## Space-charge limit for a mixed-species extracted beam

**Premises and conventions.** Positive ions leave a plane emitter at $x=0$ at rest and cross a gap of width $d$ to a parallel plane collector. The potential falls by $V>0$ across the gap, and $u(x)$ denotes the potential drop between the emitter and $x$, so $u(0)=0$ and $u(d)=V$. The flow is steady, one-dimensional, nonrelativistic and free of collisions. There are no electrons and no magnetic field in the gap. Species $i$ has mass $M_i$ and charge $q_ie$, where $q_i$ is the charge number and $e$ the elementary charge. It carries the fraction $f_i$ of the electrical current density $J$, with $\sum_i f_i=1$. The fractions are held fixed while the limit on $J$ is sought. SI equations are used.

### Problem 1: Charge density of the mixture

Express the charge density $\rho$ at a plane with potential drop $u>0$ through $J$, $u$ and the composition.

**Solution.** Energy conservation for an ion that started at rest gives

$$\tfrac{1}{2} M_iv_i^2=q_ieu,\qquad v_i=\sqrt{\frac{2q_ieu}{M_i}} .$$

In steady flow without collisions each partial current density $J_i=f_iJ$ is independent of $x$. Since $J_i=\rho_iv_i$,

$$\rho=\sum_i\frac{f_iJ}{v_i}=\frac{J\,S}{\sqrt{2eu}},\qquad S=\sum_i f_i\sqrt{\frac{M_i}{q_i}} .$$

The composition enters the charge density through the single number $S$, which has the dimension of the square root of a mass.

### Problem 2: Which emitter field gives the largest current?

Let $E_0=u'(0)$ be the field at the emitter, counted positive when it drives ions into the gap. Relate $d$, $V$, $E_0$ and $J$, and show that at fixed $V$ and $d$ the current is largest for $E_0=0$.

**Solution.** The electrostatic potential is a constant minus $u$, so Poisson's equation reads

$$u''=\frac{\rho}{\varepsilon_0}=\frac{K}{\sqrt u},\qquad K=\frac{JS}{\varepsilon_0\sqrt{2e}} .$$

Multiplication by $2u'$ and integration from the emitter give

$$u'^2=E_0^2+4\sqrt u\,K .$$

Ions at rest cannot enter the gap against a retarding field, so $E_0\ge 0$. Because $u''>0$, the slope $u'$ then stays positive for $x>0$, and the positive root applies:

$$d=\int_0^V\frac{du}{\sqrt{E_0^2+4\sqrt u\,K}} .$$

The integral decreases when $K$ grows and also when $E_0$ grows. At fixed $d$ and $V$, a larger $E_0$ must therefore be compensated by a smaller $K$. The largest $K$, and with it the largest $J$ at fixed $S$, belongs to $E_0=0$.

As a numerical instance, $E_0=\tfrac{1}{2}\,V/d$ inserted in the integral gives a current equal to 0.698 of the value at $E_0=0$.

### Problem 3: The planar limit

Evaluate the largest current density and the potential profile that belongs to it.

**Solution.** For $E_0=0$,

$$d=\frac{1}{2\sqrt K}\int_0^V u^{-1/4}\,du=\frac{2}{3}\,\frac{V^{3/4}}{\sqrt K},\qquad K=\frac{4}{9}\,\frac{V^{3/2}}{d^2} .$$

Inserting the definition of $K$ gives

$$\boxed{J=\frac{4\varepsilon_0}{9}\sqrt{2e}\;\frac{V^{3/2}}{d^2S},\qquad S=\sum_i f_i\sqrt{\frac{M_i}{q_i}}}$$

The same integral taken up to an intermediate $u$ gives $x\propto u^{3/4}$, hence

$$u(x)=V\left(\frac xd\right)^{4/3},\qquad u'(d)=\frac{4}{3}\,\frac{V}{d} .$$

At the limit, the profile does not depend on the composition.

For a single species, $S=\sqrt{M_i/q_i}$, and the formula reduces to the Child–Langmuir limit $J_i^{\rm CL}$ of that species. Since $J_i=f_iJ$, the boxed result is equivalent to

$$\sum_i\frac{J_i}{J_i^{\rm CL}}=1 .$$

Each species thus uses up a part of the available space charge, in proportion to its current and to $\sqrt{M_i/q_i}$.

### Problem 4: Effective mass and density fractions

(a) Compare $S^2$ with the current-weighted mean of $M_i/q_i$. (b) Let $g_i=\rho_i/\rho$ be the fraction of the charge density carried by species $i$ at a plane in the gap. Express $S$ through the $g_i$.

**Solution.** (a) A single species of charge number 1 and mass $M_{\rm eff}=S^2$ has the same limit as the mixture. The Cauchy–Schwarz inequality with $\sum_i f_i=1$ gives

$$S^2=\left(\sum_i\sqrt{f_i}\,\sqrt{f_i\frac{M_i}{q_i}}\right)^2\le\sum_i f_i\frac{M_i}{q_i} .$$

Replacing $M_{\rm eff}$ by the mean of $M_i/q_i$ therefore underestimates the limit unless all species present share one value of $M_i/q_i$.

(b) From Problem 1, $\rho_i\propto f_i\sqrt{M_i/q_i}$ at a given plane, so

$$g_i=\frac{f_i}{S}\sqrt{\frac{M_i}{q_i}} .$$

This fraction is the same at every plane with $u>0$. Solving for $f_i$ and summing over the species gives

$$1=S\sum_i g_i\sqrt{\frac{q_i}{M_i}},\qquad S=\left(\sum_i g_i\sqrt{\frac{q_i}{M_i}}\right)^{-1} .$$

Current fractions and charge-density fractions thus enter $S$ in different ways, and the kind of fraction must be stated with the composition.

### Problem 5: What a light ion does to the rest of the beam

A light species L carries the current fraction $\eta<1$. The other species keep their mutual current ratios, and their own mixture has the value $s_R$ of $S$. Write $s_L=\sqrt{M_L/q_L}$, with $s_L<s_R$. How do the total current density and that of the other species change with $\eta$ at fixed $V$ and $d$?

**Solution.** Let $C=\frac{4\varepsilon_0}{9}\sqrt{2e}\,V^{3/2}/d^2$. Then

$$S=(1-\eta)s_R+\eta s_L,\qquad J=\frac CS,\qquad J_R=\frac{(1-\eta)C}{S} .$$

Differentiation gives

$$\frac{dJ}{d\eta}=\frac{C(s_R-s_L)}{S^2}>0,\qquad \frac{dJ_R}{d\eta}=-\frac{C\,s_L}{S^2}<0 .$$

The total limit rises while the current of the other species falls. Relative to the beam without L, whose limit is $C/s_R$,

$$\frac{J_R}{C/s_R}=\frac{(1-\eta)s_R}{S}=1-g_L .$$

The fractional loss equals the light ion's share of the space charge.

### Problem 6: Beam from a PH₃ plasma

A PH₃ plasma supplies P⁺, PH⁺, PH₂⁺ and H₂⁺ to a planar gap with $V=$ 20 kV and $d=$ 10 mm. The model assumes the current fractions 0.35, 0.20, 0.30 and 0.15, in this order. Ion masses are formed from the atomic masses 30.974 amu for P and 1.008 amu for H, with the mass of the missing electron left out. Find the total limit, the partial currents and the phosphorus flux, and determine the effect of H₂⁺.

**Solution.** All ions have $q_i=1$. The sum is

$$S=f_{\rm P}\sqrt{M_{\rm P}}+f_{\rm PH}\sqrt{M_{\rm PH}}+f_{\rm PH_2}\sqrt{M_{\rm PH_2}}+f_{\rm H_2}\sqrt{M_{\rm H_2}},$$

which gives $S=$ 5.015 $\sqrt{\rm amu}$ and $M_{\rm eff}=$ 25.15 amu. The current-weighted mean mass is larger, 27.44 amu, as Problem 4 requires. The planar limit is

$J=$ **30.8 mA/cm²**.

The contributions, in the notation of Problem 3 and Problem 4, are:

| Ion | $M_i$ (amu) | $f_i$ | $J_i^{\rm CL}$ (mA/cm²) | $J_i$ (mA/cm²) | $g_i$ |
|---|---|---|---|---|---|
| P⁺ | 31.0 | 0.35 | 27.8 | 10.8 | 0.388 |
| PH⁺ | 32.0 | 0.20 | 27.3 | 6.17 | 0.226 |
| PH₂⁺ | 33.0 | 0.30 | 26.9 | 9.25 | 0.344 |
| H₂⁺ | 2.02 | 0.15 | 109 | 4.62 | 0.0425 |

**Phosphorus flux.** The three phosphorus ions together carry $J_R=(1-f_{\rm H_2})J=$ 26.2 mA/cm². Each brings one P atom per elementary charge, so the phosphorus flux is $J_R/e=$ 1.64 × 10¹⁷ cm⁻² s⁻¹.

**Effect of H₂⁺.** Without H₂⁺, and with unchanged ratios among the phosphorus ions, the limit would be 27.4 mA/cm². Admitting H₂⁺ thus raises the total limit by 12.7 % and lowers the phosphorus-ion current by 4.25 %. The second figure is the H₂⁺ share $g_i$ of the space charge, in agreement with Problem 5.

The opposite signs of $dJ/d\eta$ and $dJ_R/d\eta$ found in Problem 5 appear here as a rising total limit and a falling phosphorus-ion current, plotted against the H₂⁺ current fraction $\eta$ for $V=$ 20 kV, $d=$ 10 mm and unchanged ratios among the phosphorus ions. Both curves steepen as $\eta$ grows, and at the assumed fraction of 0.15, marked by the vertical line, the phosphorus-ion current is still close to its value without H₂⁺.

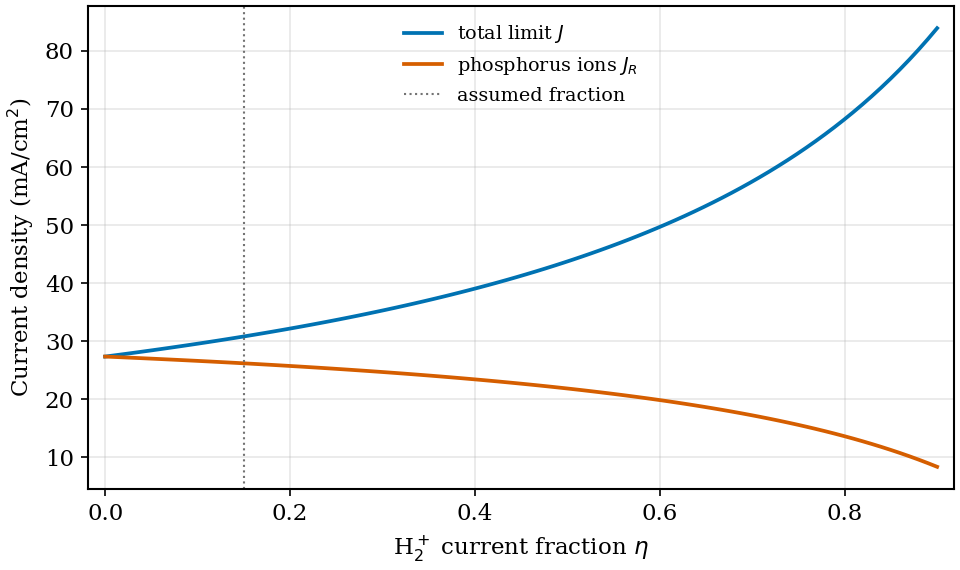

**Check by momentum balance.** The electric force per unit area on the ions in the gap is

$$\int_0^d\rho\,u'\,dx=\varepsilon_0\int_0^d u''u'\,dx=\frac{\varepsilon_0}{2}\,u'(d)^2,$$

because $u'(0)=0$. With $u'(d)=\tfrac{4}{3}\,V/d$ it equals 31.48 Pa. The ions start at rest, so this force must equal the momentum flux $\sum_i (f_iJ/q_ie)\,M_iv_i$ at the collector. The four partial currents and final speeds give 31.48 Pa.

These currents are results of the model with the assumed fractions. For another composition of the same four ions, the limit at this voltage and gap follows by replacing $S$.